# Local density approximation and hydrostatic equilibrium

**Problem.** A classical fluid is in equilibrium in an external potential.

1. From the local density approximation, derive the density profile and show that it is equivalent to hydrostatic equilibrium.
2. Show how a sedimentation profile yields the equation of state.
3. Find the direct correlation function that the approximation implies, and the order of the first correction.
4. Apply the results to a model of PMMA hard-sphere colloids in a wide harmonic optical trap.

## Premises and conventions

The temperature $T$ is fixed, and $\beta=1/(k_BT)$. For colloids, $\rho$ is the number density of spheres, the solvent is a uniform background, and $P$ is the osmotic pressure. A prime on a function of density means its derivative with respect to density.

**(A)** The equilibrium density minimises the grand potential functional
$$\Omega[\rho]=F[\rho]+\int \rho(\mathbf r)\,[V(\mathbf r)-\mu]\,d\mathbf r .$$

**(B)** The intrinsic free energy is local:
$$F[\rho]=\int f(\rho(\mathbf r))\,d\mathbf r ,$$
where $f(\rho)$ is the Helmholtz free energy per volume of the homogeneous fluid, including its ideal part.

**(C)** The fluid has one phase with $f''(\rho)>0$, and $\mu-V(\mathbf r)$ lies in the range of $f'$. At low density the fluid becomes ideal: $f'\to k_BT\ln(\rho\Lambda^3)$ and $P\to\rho k_BT$, with $\Lambda$ the thermal wavelength.

## Step 1. The density profile

Vary $\rho\to\rho+\delta\rho$. To first order,
$$\delta\Omega=\int\left[f'(\rho(\mathbf r))+V(\mathbf r)-\mu\right]\delta\rho(\mathbf r)\,d\mathbf r .$$
This vanishes for every $\delta\rho$ if and only if
$$\boxed{f'(\rho(\mathbf r))=\mu-V(\mathbf r)}$$
At each point the integrand $f(\rho)-(\mu-V)\rho$ is strictly convex in $\rho$, because $f''>0$. The stationary density is therefore the unique minimum.

## Step 2. Equivalence with hydrostatic equilibrium

In a homogeneous fluid, $P$ is minus the grand potential per volume. With $\mu=f'(\rho)$,
$$P(\rho)=\rho f'(\rho)-f(\rho),\qquad P'(\rho)=f'+\rho f''-f'=\rho f''(\rho).$$

*Forward.* The gradient of the boxed equation is $f''(\rho)\nabla\rho=-\nabla V$. Multiplication by $\rho$ gives
$$\boxed{\nabla P(\rho(\mathbf r))=-\rho(\mathbf r)\,\nabla V(\mathbf r)}$$

*Backward.* Let the force balance hold in a connected region with $\rho>0$. Since $\nabla P=\rho f''\nabla\rho=\rho\nabla f'(\rho)$, division by $\rho$ gives $\nabla[f'(\rho)+V]=0$. Hence $f'(\rho)+V$ is a constant, which is $\mu$. The force balance fixes the profile up to this constant, and the particle number or a reservoir sets it.

## Step 3. Sedimentation gives the equation of state

Take $V=mgz$ with $z$ pointing upward and $m>0$ the buoyant mass. The force balance becomes
$$\frac{d}{dz}P(\rho(z))=-mg\,\rho(z).$$
As $z\to\infty$, $f'(\rho)=\mu-mgz\to-\infty$, so $\rho\to0$ and $P\to0$ by (C). Integration from $z$ to infinity gives
$$\boxed{P(\rho(z))=mg\int_z^\infty\rho(z')\,dz'}$$
The right side follows from the measured profile and $m$. Moreover $d\rho/dz=-mg/f''<0$, so each density occurs at one height. The pairs $(\rho(z),P(z))$ thus trace $P(\rho)$ at temperature $T$ for all densities from zero up to that at the bottom.

For an isotropic trap $V=\tfrac12\kappa r^2$, the same integration along the radius gives
$$P(\rho(r))=\kappa\int_r^\infty\rho(r')\,r'\,dr' .$$

## Step 4. The implied direct correlation function

Split $f=f_{\rm id}+f_{\rm ex}$ with $f_{\rm id}=k_BT\rho[\ln(\rho\Lambda^3)-1]$. The convention is
$$c^{(2)}(\mathbf r,\mathbf r')=-\beta\frac{\delta^2F_{\rm ex}}{\delta\rho(\mathbf r)\,\delta\rho(\mathbf r')} .$$
In the local approximation the first derivative is $f_{\rm ex}'(\rho(\mathbf r))$, which depends on the density at $\mathbf r$ alone. Hence
$$\boxed{c^{(2)}_{\rm LDA}(\mathbf r,\mathbf r')=-\beta f_{\rm ex}''(\rho(\mathbf r))\,\delta(\mathbf r-\mathbf r')}$$
In a homogeneous fluid its Fourier transform is $-\beta f_{\rm ex}''$ at every wave number $q$. The compressibility relation gives the full function the same value at $q=0$. The approximation therefore keeps the response to uniform changes and drops the dependence on $q$.

## Step 5. Order of the first correction

**(D)** Let the interactions be isotropic and $c(r)$ short-ranged, and let the full functional have a gradient expansion for smooth densities. Let $V(\mathbf r)=U(\mathbf r/L)$, where the shape and height of $U$ stay fixed as $L$ grows.

Isotropy forbids a scalar term with a single gradient. At second order the possible terms are $g_1(\rho)\nabla^2\rho$ and $g_2(\rho)|\nabla\rho|^2$. Integration by parts turns the first into $-g_1'|\nabla\rho|^2$ plus a surface term, which does not affect variations in the interior. Thus
$$F=\int\left[f(\rho)+\tfrac12K(\rho)|\nabla\rho|^2\right]d\mathbf r$$
through second order.

To identify $K$, consider small density waves in a homogeneous fluid. The second derivative of $F$ in Fourier space is
$$k_BT\left[\frac1\rho-\hat c(q)\right]=f''+Kq^2+O(q^4).$$
Since $\hat c(q)=\int c(r)\,(1-q^2r^2/6+\dots)\,d\mathbf r$, it follows that
$$K=\frac{k_BT}{6}\int r^2c(r)\,d\mathbf r .$$
The structure factor $S(q)=1/[1-\rho\hat c(q)]$ is then $S(0)/[1+(K/f'')q^2]$ through this order in the denominator. Define the correlation length by $\ell^2=|K|/f''$. For $K>0$ it is the Ornstein–Zernike length; for $K<0$ it measures the upward curvature of $S(q)$ at $q=0$.

The variation of the gradient term is $\tfrac12K'|\nabla\rho|^2-\nabla\cdot(K\nabla\rho)=-\tfrac12K'|\nabla\rho|^2-K\nabla^2\rho$, so
$$f'(\rho)-K\nabla^2\rho-\tfrac12K'|\nabla\rho|^2=\mu-V .$$
Write $\rho=\rho_0+\rho_1$, with $\rho_0$ the local solution at the same $\mu$. To leading order,
$$\rho_1=\frac{K\nabla^2\rho_0+\tfrac12K'|\nabla\rho_0|^2}{f''(\rho_0)} .$$
Because $\rho_0$ depends on position through $\mathbf r/L$, both terms in the numerator carry a factor $1/L^2$. At fixed $U$ and fixed fluid parameters, the correction is of order $(\ell/L)^2$.

## Step 6. Hard-sphere colloids in a harmonic trap

**Model.** The PMMA colloids are represented by hard spheres of assumed diameter $\sigma=$ 1 µm. The trap acts on each sphere with $V=\tfrac12\kappa r^2$ and assumed stiffness $\kappa=$ 4 × 10⁻¹¹ J/m². Gravity is taken as balanced by buoyancy. Given are $T=$ 298 K and the packing fraction at the centre, $\eta_0=$ 0.3, in the local approximation. Here $\eta=\rho v$ and $v=\pi\sigma^3/6$.

The model adopts the Percus–Yevick direct correlation function. With $x=r/\sigma$,
$$c=-\left[\lambda_1+6\eta\lambda_2x+\tfrac12\eta\lambda_1x^3\right]\ (x<1),\qquad c=0\ (x>1),$$
$$\lambda_1=\frac{(1+2\eta)^2}{(1-\eta)^4},\qquad \lambda_2=-\frac{(1+\eta/2)^2}{(1-\eta)^4}.$$

**Equation of state.** The integral of $c$ over space gives
$$1-\rho\hat c(0)=1+8\eta\lambda_1+2\eta^2\lambda_1+36\eta^2\lambda_2=\lambda_1 ,$$
where the last equality follows on expanding over the common denominator $(1-\eta)^4$. Hence $\beta\rho f''=\lambda_1>0$, as (C) requires. Integrating $\beta P'=\lambda_1$ from zero density gives
$$\frac{Pv}{k_BT}=\frac{\eta(1+\eta+\eta^2)}{(1-\eta)^3}.$$
Integrating $\beta f''=\lambda_1/\rho$ gives $\beta f'=\mathcal M(\eta)+\ln(\Lambda^3/v)$ with
$$\mathcal M(\eta)=\ln\frac{\eta}{1-\eta}+\frac{14\eta-13\eta^2+5\eta^3}{2(1-\eta)^3}.$$
Differentiation confirms both integrals, and the ideal limit fixes the constant in $\mathcal M$.

**Profile.** Let $a=\sqrt{k_BT/\kappa}$, so that $\beta V=r^2/(2a^2)$. Step 1 becomes
$$\mathcal M(\eta(r))=\mathcal M(\eta_0)-\frac{r^2}{2a^2}.$$
Here $a=$ 10.1 µm. At $r=$ 30 µm the root is $\eta=$ 0.133. The equation of state gives these osmotic pressures:

| $r$ (µm) | $\eta$ | $P$ (Pa) |
|---|---|---|
| 0 | 0.3 | 0.00955 |
| 30 | 0.133 | 0.00185 |

The trap integral of Step 3, evaluated from the profile at $r=$ 30 µm, gives 0.00185 Pa, in agreement with the last row.

The packing fraction $\eta(r)$ of the hard spheres is plotted against the distance from the trap centre, together with the Gaussian $\eta_0e^{-r^2/(2a^2)}$ of an ideal gas with the same central value; both have $\eta_0=$ 0.3, $T=$ 298 K and $\kappa=$ 4 × 10⁻¹¹ J/m². The hard-sphere profile is much broader than the Gaussian.

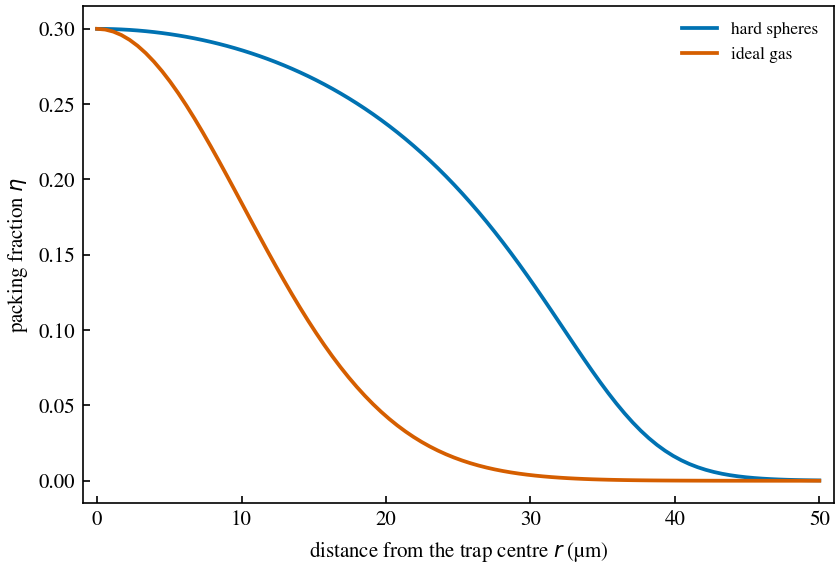

**Particle number.** Integration by parts gives
$$N=\int_0^\infty4\pi r^2\rho\,dr=\frac{4\pi}{3}\int_0^{\rho(0)}r^3\,d\rho,\qquad r=a\sqrt{2[\mathcal M(\eta_0)-\mathcal M(\eta)]} .$$
The boundary term vanishes because $\rho$ decays as a Gaussian at large $r$. The result is $N=$ 6.48 × 10⁴.

**Correction at the centre.** The second moment of $c$ gives
$$\frac{K}{f''}=-4\eta\sigma^2\left[\frac15+\frac{\eta}{16}-\frac{\eta(2+\eta)^2}{4(1+2\eta)^2}\right].$$
At $\eta_0$ this is negative, and $\ell=$ 0.277 µm. At $r=0$ the gradient of $\rho_0$ vanishes. From $f''\,d\rho_0/dr=-\kappa r$, the Laplacian there is $\nabla^2\rho_0=-3\kappa/f''$. Therefore
$$\frac{\rho_1(0)}{\rho_0(0)}=-\frac{3\kappa K}{\rho_0(f'')^2}=\frac{3\ell^2}{\lambda_1a^2},$$
where the last form uses $K<0$ and $\rho_0f''=k_BT\lambda_1$. This has the form found in Step 5, with $L=a$. Its value is 2.09 × 10⁻⁴: at fixed $\mu$, the leading gradient correction raises the central density of this model by that fraction.